# Number of squares of a surface insulation resistance comb

## Question

Two interleaved metal combs lie on an insulating board covered by a thin conducting film of moisture. They have $N\ge 2$ parallel fingers in all, connected alternately to bus A and bus B. Each finger has width $w$, neighbouring fingers are separated by a gap $g$, and they face each other over an overlap length $l$. Each finger tip ends at a distance $g$ from the opposite bus.

(a) Find the resistance of one gap, neglecting leakage at the finger ends.

(b) Find the resistance $R$ of the comb and its number of squares.

(c) Bound the effect of the finger ends.

(d) Evaluate the results for a comb on FR-4 at 85 °C and 85 % relative humidity.

## Premises and conventions

1. The film is ohmic, uniform and in a steady state. Its sheet resistance is $R_s$, so the surface current density (current per unit width) is $\mathbf K=-\nabla u/R_s$, where $u$ is the potential.
2. The metal is equipotential and makes contact with the film without contact resistance. Comb A is at $u=V$ and comb B at $u=0$.
3. Current flows in the film alone, not through the board. The film considered fills the unmetallised area between the two buses and between the outer edges of the two outermost fingers. No current crosses its free edges.
4. The number of squares is defined as $n=R_s/R$. It counts squares connected in parallel: a square of film with electrodes along two opposite sides has resistance $R_s$, and $n$ of them in parallel have resistance $R_s/n$.

## Solution

### (a) One gap

Charge conservation in the steady state gives $\nabla\cdot\mathbf K=0$. Since $R_s$ is uniform,

$$\nabla^2u=0 .$$

Take one gap with $x$ running from the A finger at $x=0$ to the B finger at $x=g$, and $y$ running along the overlap from $0$ to $l$. Neglecting end leakage means that no current crosses the lines $y=0$ and $y=l$. The conditions are therefore

$$u(0,y)=V,\qquad u(g,y)=0,\qquad \partial_yu=0\ \text{ at } y=0,\,l .$$

The function

$$u=V\left(1-\frac{x}{g}\right)$$

satisfies Laplace's equation and all four conditions. It is the only solution: the difference $d$ of two solutions vanishes on both electrodes and has zero normal derivative on the other two sides, so Green's identity gives $\int|\nabla d|^2\,dA=0$. Hence $d$ is constant, and its electrode value makes it zero.

The current density is $K_x=V/(R_sg)$, independent of position. The current through the gap is

$$I_1=\int_0^lK_x\,dy=\frac{V\,l}{R_s\,g},$$

and the resistance of one gap is

$$R_1=\frac{V}{I_1}=R_s\frac{g}{l}.$$

One gap thus contributes $l/g$ squares in parallel.

### (b) The whole comb

A row of $N$ fingers encloses $N-1$ gaps. Because the fingers alternate, each gap has one A finger and one B finger as its sides, so the full voltage $V$ stands across it. All gaps are in parallel and their currents add:

$$I=(N-1)I_1=\frac{(N-1)\,l}{g}\,\frac{V}{R_s}.$$

Therefore

$$\boxed{R=\frac{R_s\,g}{(N-1)\,l},\qquad n=\frac{R_s}{R}=\frac{(N-1)\,l}{g}}$$

For $N=2$ this returns the single-gap result of part (a).

### (c) Effect of the finger ends

Now let $u$ be the finite-power solution in the complete film, ends included, and let $R_{\rm true}$ be the corresponding resistance. Write $n_{\rm true}=R_s/R_{\rm true}$.

**Power.** The dissipated power is $\int|\nabla u|^2dA/R_s$, and it equals $V^2/R_{\rm true}$. Hence

$$n_{\rm true}=\frac{1}{V^2}\int|\nabla u|^2\,dA .$$

**Lower bound.** In an overlap strip, the potential changes by $V$ between $x=0$ and $x=g$ at each $y$. The Cauchy–Schwarz inequality gives

$$V^2=\left(\int_0^g\partial_xu\,dx\right)^2\le g\int_0^g(\partial_xu)^2dx .$$

Thus the integral of $|\nabla u|^2$ over one strip is at least $V^2l/g$. Summing over the $N-1$ strips, and dropping the non-negative contribution of the ends, gives

$$n_{\rm true}\ge\frac{(N-1)l}{g}=n .$$

**Upper bound.** Let $v=u+h$ be a continuous, piecewise smooth trial potential with the correct electrode values, so that $h=0$ on the metal. Then

$$\int|\nabla v|^2dA=\int|\nabla u|^2dA+2\int\nabla u\cdot\nabla h\,dA+\int|\nabla h|^2dA .$$

By Green's identity the middle integral vanishes, because $\nabla^2u=0$ in the film, $h=0$ on the electrodes and the normal derivative of $u$ is zero on the free edges. It follows that

$$n_{\rm true}\le\frac1{V^2}\int|\nabla v|^2dA .$$

Choose $v$ as follows.

- In each overlap strip, $v=V(1-x/g)$.
- In the rectangle of sides $w$ and $g$ beyond each tip, $v$ varies linearly from the tip to the opposite bus.
- In the square of side $g$ beside an A tip, with $y=l$ at the tip, $v=V\left[1-\max(x,\,y-l)/g\right]$.
- In the square of side $g$ beside a B tip, with $y=0$ at the tip, $v=V\max(g-x,\,-y)/g$.

These pieces agree on their common boundaries and take the correct values on the metal. In each piece $|\nabla v|=V/g$, except on the diagonals of the squares, which have no area. The bound is therefore the film area divided by $g^2$.

The area consists of $N-1$ overlap strips of area $gl$, $2(N-1)$ squares of area $g^2$, and $N$ tip rectangles of area $wg$. Hence

$$n\le n_{\rm true}\le n+2(N-1)+\frac{Nw}{g}.$$

Dividing by $n$ gives

$$1\le\frac{n_{\rm true}}{n}\le1+\delta,\qquad
\delta=\frac{1}{l}\left(2g+\frac{N}{N-1}\,w\right).$$

In terms of resistance,

$$\frac{R}{1+\delta}\le R_{\rm true}\le R .$$

Since $N/(N-1)\le2$, $\delta$ tends to zero when both $g/l$ and $w/l$ tend to zero. The boxed formula is then the leading result for the complete film, and for finite $l$ it is an upper bound on the resistance.

### (d) Numerical illustration

The comb has lines of width $w=$ 0.4 mm and gaps of $g=$ 0.5 mm. Assume a model comb with $N=$ 20 fingers and an overlap $l=$ 20 mm. Assume also that the film at 85 °C and 85 % relative humidity has a sheet resistance $R_s=$ 10¹¹ Ω per square. Temperature and humidity enter the calculation through this assumed value.

The number of squares is

$$n=\frac{(N-1)l}{g},$$

which evaluates to 760 squares. The comb resistance is

$$R=\frac{R_s}{n},$$

which evaluates to 1.32 × 10⁸ Ω.

For the finger ends, $\delta$ is 7.11 %. The complete film of the model therefore has between 760 and 814 squares, and its resistance lies between 1.23 × 10⁸ Ω and 1.32 × 10⁸ Ω.

The plot below shows the two bounds on the resistance of the complete film against the overlap length $l$, with $w=$ 0.4 mm, $g=$ 0.5 mm, $N=$ 20 and $R_s=$ 10¹¹ Ω per square held fixed. Both bounds fall as the fingers get longer, and they draw together because $\delta$ is proportional to $1/l$. For short fingers the gap between them is wide, so the boxed formula may then overestimate the resistance noticeably.

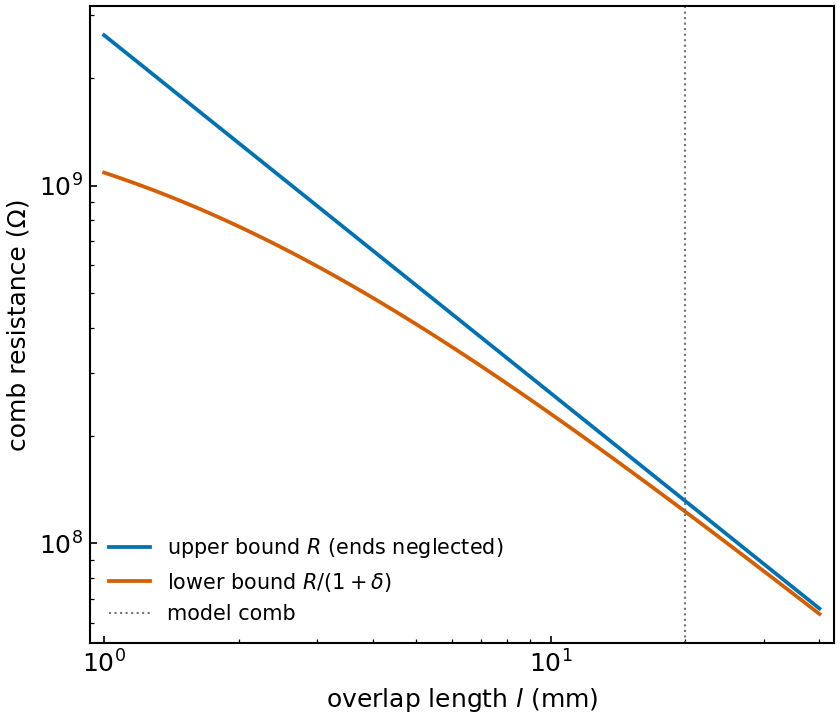

**Answer:** neglecting finger-end leakage, the model comb has 760 squares and reads 1.32 × 10⁸ Ω.